# Wall termination of radicals: from the diffusion eigenvalue to a rate constant

**Conventions.** A dilute radical of density $n(r,t)$ diffuses with constant coefficient $D$ in a vessel of width $d=2R$. The index $m$ names the shape:

- $m=1$: slab of thickness $d$, with $r$ measured from the mid-plane
- $m=2$: long cylinder of diameter $d$, end faces ignored
- $m=3$: sphere of diameter $d$

The density depends on $r$ and $t$ alone. The wall area per volume is $S/V=m/R$, and the Laplacian is $\nabla^2 n=r^{1-m}(r^{m-1}n')'$. The volume average is $\langle f\rangle=mR^{-m}\int_0^R f\,r^{m-1}dr$. The sticking probability $\gamma$ is the chance that a radical hitting the wall is lost there. The mean thermal speed is $\bar c=\sqrt{8k_BT/(\pi M)}$, with $M$ the radical's mass. The termination constant $k_w$ is the decay rate of the slowest mode, $n\propto e^{-k_wt}$.

## Problem 1. The wall condition

Near the wall, let the density per unit direction cosine $z$ (positive towards the wall) be $\tfrac n2(1+az)$, with the same $a$ at every speed. The mean free path is short against $R$, so the wall counts as flat. Find the net flux $J$ into the wall in terms of $n(R)$.

**Solution.** The flux striking the wall is

$$\Gamma_+=\int_0^1\bar c\,z\,\tfrac n2(1+az)\,dz=\frac{n\bar c}{4}+\frac{n\bar c\,a}{6}.$$

The net flux is the same integral from $-1$ to $1$, which gives $J=n\bar c\,a/3$. Hence $\Gamma_+=n\bar c/4+J/2$.

The wall removes the fraction $\gamma$ of what strikes it, so $J=\gamma\Gamma_+$. Solving for $J$:

$$J=-D\,n'(R)=s\,n(R),\qquad s=\frac{\gamma\bar c/4}{1-\gamma/2}.$$

For $\gamma\to0$ the wall velocity $s$ tends to $\gamma\bar c/4$.

The assumed distribution is non-negative in all directions if $a=3s/\bar c\le1$, that is, if $\gamma\le$ 0.8. This range is a premise below.

## Problem 2. Fully absorbing walls

Take $n(R)=0$. Find $k_w$ for the three shapes. What does $k_w$ mean for a chain reaction with a uniform first-order net gain $f$ of radicals in the gas?

**Solution.** Insert $n=u(r)e^{-kt}$ into $\partial n/\partial t=D\nabla^2n$ and write $k=Dx^2/R^2$:

$$\nabla^2u=-\frac{x^2}{R^2}\,u.$$

The solutions regular at $r=0$ are $u=\phi_m(xr/R)$ with

$$\phi_1(y)=\cos y,\qquad \phi_2(y)=J_0(y),\qquad \phi_3(y)=\frac{\sin y}{y}.$$

The wall condition is $\phi_m(x)=0$. The smallest root $x_m$ belongs to the slowest mode: $x_1=\pi/2$, $x_2=$ 2.405, $x_3=\pi$. With $R=d/2$ the constant is $k_D=(2x_m/d)^2D$:

| shape | $k_D$ | $k_Dd^2/D$ |
|---|---|---|
| slab | $\pi^2D/d^2$ | 9.87 |
| cylinder | $4x_2^2D/d^2$ | 23.1 |
| sphere | $4\pi^2D/d^2$ | 39.5 |

A gain term $fn$ multiplies every solution by $e^{ft}$. The slowest mode then varies as $e^{(f-k_w)t}$, so the chain carriers multiply if $f>k_w$ and die out if $f<k_w$. This statement holds for any wall condition of the form found in Problem 1.

## Problem 3. Partly absorbing walls

Replace $n(R)=0$ by the condition of Problem 1. Find the equation for $x$ and its limits in terms of $B=sR/D$.

**Solution.** The condition $-Du'(R)=s\,u(R)$ becomes $g_m(x)=B$ with $g_m(x)=-x\phi_m'(x)/\phi_m(x)$:

$$x\tan x=B,\qquad \frac{xJ_1(x)}{J_0(x)}=B,\qquad 1-x\cot x=B.$$

On $0<x<x_m$ the function $g_m$ is continuous. It starts from 0 and diverges to $+\infty$ at $x_m$. So a root exists below $x_m$, and the smallest one gives $k_w=Dx^2/R^2$. Its mode is positive up to and including the wall, because $\phi_m$ has no zero below $x_m$.

*Large $B$.* The root tends to $x_m$, and $k_w\to k_D$. With $\ell=3D/\bar c$ as the mean free path, $B=(R/\ell)(3s/\bar c)\le R/\ell$. The absorbing limit therefore requires $\ell\ll R$ as well as sufficient sticking.

*Small $B$.* Expansion gives $g_m(x)=x^2/m+O(x^4)$, so $x^2\to mB$ and

$$k_w\to k_s\equiv\frac{ms}{R}=s\,\frac SV .$$

With $\gamma\to0$ this becomes $k_w=(\gamma\bar c/4)(S/V)$. The diffusion coefficient has dropped out.

## Problem 4. Uniform initiation

Radicals are now created at the uniform rate $G$ per volume, and the density is steady. Find their mean lifetime $\tau=\langle n\rangle/G$.

**Solution.** Write $n=Gw(r)$. Then $D\nabla^2w=-1$, and one integration gives $-Dw'=r/m$. A second one, with $-Dw'(R)=s\,w(R)$, gives

$$w=\frac{R}{ms}+\frac{R^2-r^2}{2mD}.$$

The average of $r^2$ is $\langle r^2\rangle=mR^2/(m+2)$, so

$$\tau=\langle w\rangle=\frac1{k_s}+\tau_0,\qquad \tau_0=\frac{R^2}{m(m+2)D}.$$

The two resistances add without a remainder. For absorbing walls, $s\to\infty$, the lifetime is $\tau_0$:

| shape | $\tau_0$ | $k_D\tau_0$ |
|---|---|---|
| slab | $d^2/(12D)$ | 0.822 |
| cylinder | $d^2/(32D)$ | 0.723 |
| sphere | $d^2/(60D)$ | 0.658 |

Each $k_D\tau_0$ is below 1. With absorbing walls, $G/k_D$ therefore overestimates the mean density under uniform initiation.

## Problem 5. Adding resistances for the slowest mode

Show that, for all three shapes,

$$\frac1{k_s}+\tau_0\;\le\;\frac1{k_w}\;\le\;\frac1{k_s}+\frac1{k_D}.$$

**Solution.** Let $u>0$ be the slowest mode, $D\nabla^2u=-k_wu$. Integration by parts reads

$$\langle f\,\nabla^2h\rangle=\frac mR f(R)h'(R)-\langle f'h'\rangle .$$

*Lower bound.* Take $w$ from Problem 4. Since $u$ and $w$ obey the same wall condition, the boundary terms cancel in $\langle w\nabla^2u\rangle-\langle u\nabla^2w\rangle$, which is therefore zero. This gives $k_w\langle uw\rangle=\langle u\rangle$, or

$$\frac1{k_w}=\frac{\langle uw\rangle}{\langle u\rangle}.$$

Integrating the mode equation from 0 to $r$ shows $u'<0$ for $r>0$, because $u>0$. So $u$ and $w$ both fall towards the wall. Chebyshev's integral inequality then gives $\langle uw\rangle\ge\langle u\rangle\langle w\rangle$, hence $1/k_w\ge\langle w\rangle=1/k_s+\tau_0$.

*Upper bound.* Split $u=u(R)+v$, so that $v(R)=0$ and $v'=u'$. Multiply the mode equation by $v$ and average:

$$k_w\langle uv\rangle=D\langle v'^2\rangle\ge k_D\langle v^2\rangle .$$

The last step is the Rayleigh–Ritz principle for functions that vanish at the wall. With the Cauchy–Schwarz inequality,

$$\langle uv\rangle^2\le\langle u^2\rangle\langle v^2\rangle\le\langle u^2\rangle\,\frac{k_w}{k_D}\langle uv\rangle
\quad\Rightarrow\quad \langle uv\rangle\le\frac{k_w}{k_D}\langle u^2\rangle .$$

Averaging the mode equation itself gives the particle balance $k_w\langle u\rangle=k_su(R)$. Therefore

$$\langle u^2\rangle=u(R)\langle u\rangle+\langle uv\rangle
=\frac{k_w}{k_s}\langle u\rangle^2+\langle uv\rangle
\le\left(\frac{k_w}{k_s}+\frac{k_w}{k_D}\right)\langle u^2\rangle ,$$

where $\langle u\rangle^2\le\langle u^2\rangle$ was used. Division by $k_w\langle u^2\rangle$ proves the upper bound.

*Consequence.* Write the resistance sum as

$$\frac1{k_w}\approx\frac1{k_s}+\frac1{k_D}.$$

It never underestimates $1/k_w$. Since $\tau_0<1/k_D$, the ratio of the upper to the lower bound is at most $1/(k_D\tau_0)$. The sum thus exceeds $1/k_w$ by at most a factor of 1.22 for the slab, 1.38 for the cylinder and 1.52 for the sphere. For $k_s\ll k_D$ the two bounds merge.

## Problem 6. Hydrogen atoms in a quartz tube

The long quartz tube of a remote hydrogen plasma source has an inner diameter of 2 cm. It holds H atoms of mass 1.008 amu, dilute in H$_2$ at 5 torr and 300 K. The sticking probability is $\gamma=$ 10⁻⁴. At $t=0$ the discharge is switched off. There is no flow, and atoms are lost at the side wall alone.

For the diffusion coefficient use the model $D=D_1p_1/p$ at fixed temperature, with $p_1=$ 1 torr and an assumed $D_1$ of 1500 cm²/s. Find $k_w$ and what limits it. Then vary $\gamma$.

**Solution.**

*Inputs to the wall problem.* Here $m=2$ and $R=d/2$.

- Mean speed: $\bar c=$ 2510 m/s
- Diffusion coefficient: $D=$ 300 cm²/s
- Mean free path: $\ell/R=3D/(\bar cR)=$ 0.00359, below one hundredth, as the flat-wall premise requires
- Wall velocity: $s=$ 6.28 cm/s
- Control parameter: $B=sR/D=$ 0.0209

*The two limits.*

$$k_s=\frac{2s}{R},\qquad k_D=\frac{x_2^2D}{R^2}.$$

Their values are $k_s=$ 12.55 s⁻¹ and $k_D=$ 1735 s⁻¹. The wall resistance $1/k_s$ is the larger one, so sticking limits the loss.

*The termination constant.* The smallest root of $xJ_1(x)=BJ_0(x)$ is $x=$ 0.2040. It gives

**$k_w=$ 12.49 s⁻¹, or $1/k_w=$ 80.09 ms.**

The resistance sum gives 12.46 s⁻¹. The small-sticking formula $(\gamma\bar c/4)(S/V)$ gives 12.55 s⁻¹. The absorbing-wall formula would be too large by a factor of 139.

*The profile.* The density at the wall is $J_0(x)=$ 0.990 times that on the axis. Under uniform initiation the mean lifetime would be 80.09 ms, which differs from $1/k_w$ by less than one percent: in this nearly flat profile the birthplace of an atom hardly matters.

*Other sticking probabilities.* The same tube and gas give, in s⁻¹:

| $\gamma$ | $B$ | resistance sum | $k_w$ from the root | $1/\tau$, uniform initiation |
|---|---|---|---|---|
| 10⁻⁴ | 0.0209 | 12.46 | 12.49 | 12.49 |
| 0.01 | 2.10 | 730.4 | 790.9 | 826.8 |
| 0.5 | 139 | 1700 | 1710 | 2333 |

In each row the root lies between its neighbours, as Problem 5 demands.

*Crossover.* The resistances are equal when $k_s=k_D$, that is, at $s^*=k_DR/2$. Inverting the formula for $s$,

$$\gamma^*=\frac{s^*}{\bar c/4+s^*/2},$$

which is 0.0137 at the stated pressure. Alternatively, keep $\gamma$ at its stated value and raise the pressure. Since $k_D\propto1/p$, the model reaches equality at $p^*=p\,k_D/k_s=$ 691 torr. Well below $\gamma^*$ the wall sets the termination constant; well above it, diffusion does.

The termination constant $k_w$ from the root is compared with its two limits, $k_s$ and $k_D$, as $\gamma$ varies in the same tube of 2 cm diameter at 5 torr and 300 K. It follows $k_s$ at small $\gamma$ and levels off towards $k_D$ at large $\gamma$. Around $\gamma^*$, where the limits cross, it runs visibly below both.

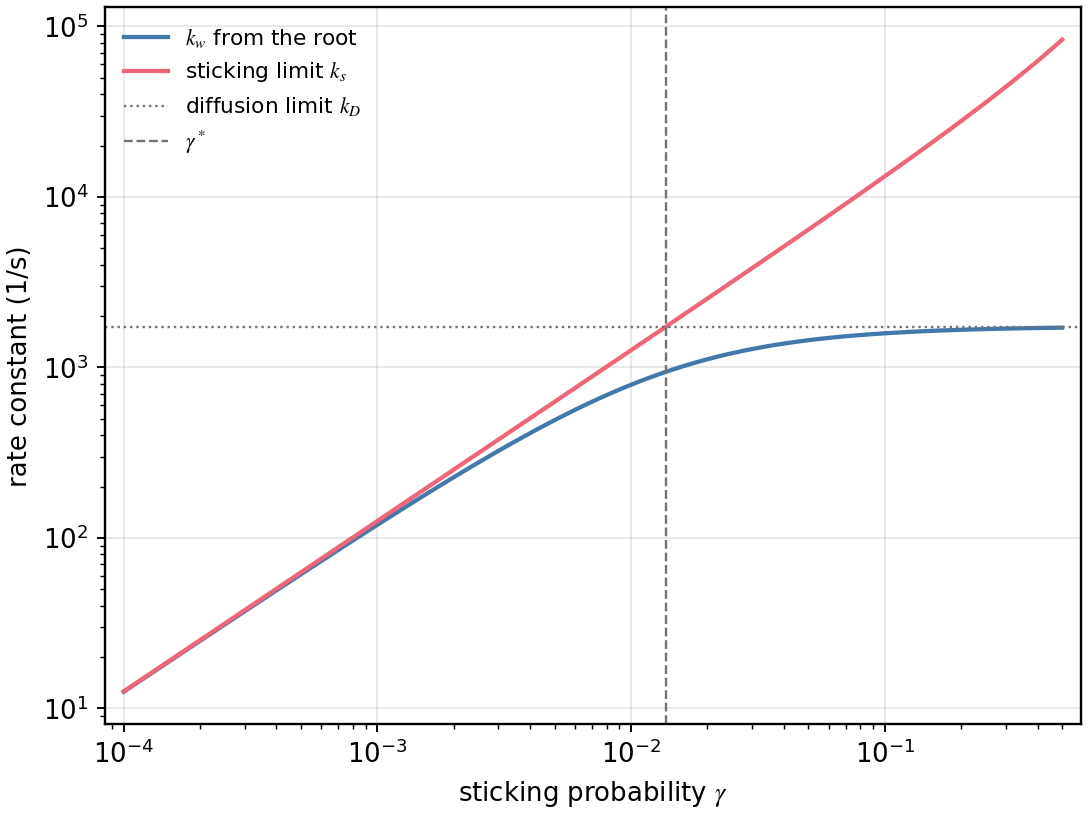

